Dear colleague,

The first calculation in this letter is \textbf{wrong}. It takes the line strength $S$ without the nuclear spin weight and the partition function $Q$ with it. I set it out in full so that you can recognise the error in a line list, and then I mend it.

\section*{Model and conventions}

The molecule is a model of the carbon monoxide kind: a closed-shell heteronuclear diatomic, harmonic in vibration and rigid in rotation. All its parameters are assumed. The harmonic wavenumber is $\tilde\omega=$ 2100 cm$^{-1}$ and the rotational constant is $B=$ 2 cm$^{-1}$. The nuclear spins are $I_A=$ 0.5 and $I_B=$ 0, so the spin weight $g=(2I_A+1)(2I_B+1)$ equals 2 for every level. Hyperfine splittings are neglected. Energies are counted from the lowest level:
\begin{equation}
E_{vJ}=hc\,[\tilde\omega v+BJ(J+1)] .
\end{equation}
With $q$ the dimensionless oscillator coordinate, for which $H_{\mathrm{vib}}=hc\tilde\omega(p^2+q^2)/2$, the dipole along the axis is
\begin{equation}
\mu(q)=d_0+d_1q+d_2q^2+d_3q^3 ,
\end{equation}
with assumed coefficients $d_0$ to $d_3$ of 0.1, 0.15, 0.01 and 0.0005 debye.

A prime marks the upper level $f$ of a line, and $i$ is the lower level. $S$ is the sum of $|\langle f|\mu_\alpha|i\rangle|^2$ over $M$, $M'$ and the space-fixed components $\alpha$. It contains no spin sum. The partition function does contain one:
\begin{equation}
Q(T)=g\sum_{v,J}(2J+1)\,e^{-E_{vJ}/kT} .
\label{Q}
\end{equation}

\section*{The wrong attempt}

\textbf{Wrong from here to the end of this section.} I wrote the fraction of molecules in a level as
\begin{equation}
p_{vJ}=\frac{(2J+1)\,e^{-E_{vJ}/kT}}{Q(T)}\qquad\mbox{(wrong)}
\label{bad}
\end{equation}
and obtained the absorption intensity per molecule
\begin{equation}
I=\frac{2\pi^2\tilde\nu}{3\varepsilon_0hc}\,
\frac{S\,e^{-E_i/kT}}{Q(T)}\left(1-e^{-hc\tilde\nu/kT}\right)\qquad\mbox{(wrong)} .
\label{badI}
\end{equation}
For the R(5) line of the fundamental this gives 2.18 × 10⁻¹⁹ cm per molecule at 296 K. Summing $p_{vJ}$ over the lower levels up to an assumed list limit $E_{\max}/hc=$ 10000 cm$^{-1}$, I concluded that the list covers a fraction 0.500 of the population at 296 K and 0.484 at 3000 K.

\section*{The symptom and the faulty line}

Let $E_{\max}$ grow without bound. The covered fraction must tend to 1, but the sum of (\ref{bad}) tends to $1/g=$ 0.50. No added level can repair that.

The faulty line is (\ref{bad}). Its denominator counts $g$ spin states per rotational substate and its numerator counts one. A check on $S$ alone cannot reveal this, because such a check contains no $Q$.

\section*{The mended derivation}

\textbf{Line strength.} For a rigid rotor
\begin{equation}
|\langle J{+}1,M|\cos\theta|J,M\rangle|^2=\frac{(J+1)^2-M^2}{(2J+1)(2J+3)} .
\end{equation}
The sum over $M$ is $(J+1)/3$, and the three space-fixed components contribute equally. An R line therefore has $S=(J+1)\,m_{v'v}^2$ with $m_{v'v}=\langle v'|\mu|v\rangle$. Exchanging the two levels gives $S=J\,m_{v'v}^2$ for a P line. From $v=0$ the oscillator functions yield
\begin{equation}
m_{00}=d_0+\frac{d_2}{2},\quad
m_{10}=\frac{d_1+\frac32d_3}{\sqrt2},\quad
m_{20}=\frac{d_2}{\sqrt2},\quad
m_{30}=\frac{\sqrt3}{2}\,d_3 .
\end{equation}

\textbf{Completeness.} Inserting $\sum_f|f\rangle\langle f|=1$ gives
\begin{equation}
\sum_fS_{fi}=\sum_M\langle iM|\mu^2|iM\rangle=(2J_i+1)\langle i|\mu^2|i\rangle .
\end{equation}
Here $f$ runs over all levels of the model, above and below $i$, including those with $v'=v$. For $v=0$ the bands $v'=0,1,2,3$ exhaust the sum, since $\mu$ is cubic in $q$.

\textbf{Einstein coefficient.} The electric-dipole golden rule gives the emission rate per solid angle and polarisation $\mathbf e$ as $\omega^3|\mathbf e\cdot\boldsymbol\mu|^2/(8\pi^2\varepsilon_0\hbar c^3)$. Summing over polarisations and directions multiplies $|\boldsymbol\mu|^2$ by $8\pi/3$. With $\omega=2\pi c\tilde\nu$ and an average over the $2J'+1$ upper substates,
\begin{equation}
A=\frac{16\pi^3\tilde\nu^3}{3\varepsilon_0h}\,\frac{S}{2J'+1} .
\label{A}
\end{equation}
For $\tilde\nu$ in cm$^{-1}$ and $S$ in debye$^2$ the prefactor of $\tilde\nu^3S/(2J'+1)$ is 3.136 × 10⁻⁷ s$^{-1}$.

\textbf{Spin.} The dipole does not act on the nuclear spins, so including them multiplies $S$ by $\sum_{m,m'}|\langle m'|m\rangle|^2=g$. The upper degeneracy also grows by $g$, and $A$ is unchanged.

\textbf{Intensity.} The correct population, which replaces (\ref{bad}), is
\begin{equation}
p_{vJ}=\frac{g\,(2J+1)\,e^{-E_{vJ}/kT}}{Q(T)} .
\label{good}
\end{equation}
Let $I$ be the wavenumber integral of the net absorption cross-section per molecule, with stimulated emission subtracted. In equilibrium with Planck radiation, net absorption balances spontaneous emission. For a line narrow enough that the photon flux is constant across it,
\begin{equation}
I\,\frac{8\pi c\tilde\nu^2}{e^{hc\tilde\nu/kT}-1}=p_fA .
\end{equation}
Inserting (\ref{A}), (\ref{good}) and $E_f=E_i+hc\tilde\nu$,
\begin{equation}
I=\frac{2\pi^2\tilde\nu}{3\varepsilon_0hc}\,
\frac{g\,S\,e^{-E_i/kT}}{Q(T)}\left(1-e^{-hc\tilde\nu/kT}\right) .
\label{I}
\end{equation}
You may equally delete $g$ from both (\ref{I}) and (\ref{Q}). If your list tabulates $S^{\mathrm{ns}}=gS$, use $S^{\mathrm{ns}}$ in place of $gS$ in (\ref{I}), keep $g$ in $Q$, and divide by $g(2J'+1)$ in (\ref{A}).

\textbf{Coverage.} Summing (\ref{good}) up to the list limit gives $Q(E_{\max},T)/Q(T)$, where both sums carry $g$. It is 1.000 at 296 K and 0.9676 at 3000 K. This ratio measures the lower-state population covered.

The mended fraction climbs to 1 as the list limit grows, while the wrong one levels off at $1/g=$ 0.50. Both are plotted against $E_{\max}/hc$ at a fixed temperature of 3000 K, with the molecular parameters given above.

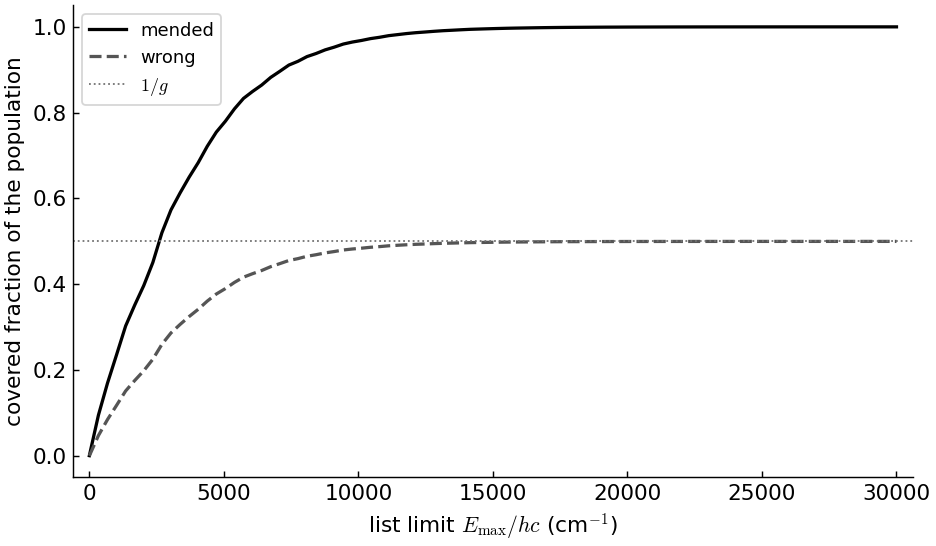

\section*{Size of the error}

The table lists the R(5) lines from $v=0$, at $\tilde\nu=v'\tilde\omega+12B$. Intensities are in cm per molecule and $A$ is in s$^{-1}$.

\begin{center}
\begin{tabular}{llllll}
$v'$ & $A$ & wrong, 296 K & mended, 296 K & wrong, 3000 K & mended, 3000 K\\
\hline
1 & 15.8 & 2.18 × 10⁻¹⁹ & 4.36 × 10⁻¹⁹ & 1.14 × 10⁻²⁰ & 2.28 × 10⁻²⁰\\
2 & 0.545 & 1.91 × 10⁻²¹ & 3.82 × 10⁻²¹ & 1.35 × 10⁻²² & 2.71 × 10⁻²²\\
3 & 0.00686 & 1.07 × 10⁻²³ & 2.14 × 10⁻²³ & 8.33 × 10⁻²⁵ & 1.67 × 10⁻²⁴
\end{tabular}
\end{center}

Every wrong intensity is too small by 50\%, in the fundamental and both overtones and at both temperatures, because (\ref{badI}) is (\ref{I}) divided by $g$. Ratios of lines are unaffected, and so is a temperature derived from them. A column density is affected: by the Beer--Lambert law the integrated natural-log absorbance is the column density times $I$, so the wrong list returns 2 times the true column. The opposite mixture, $S^{\mathrm{ns}}$ with a $Q$ that lacks $g$, makes $I$ too large by the factor $g$.

Before you use a list, sum its level populations without a cut. The result must be 1.

With best wishes,\\
your colleague in theory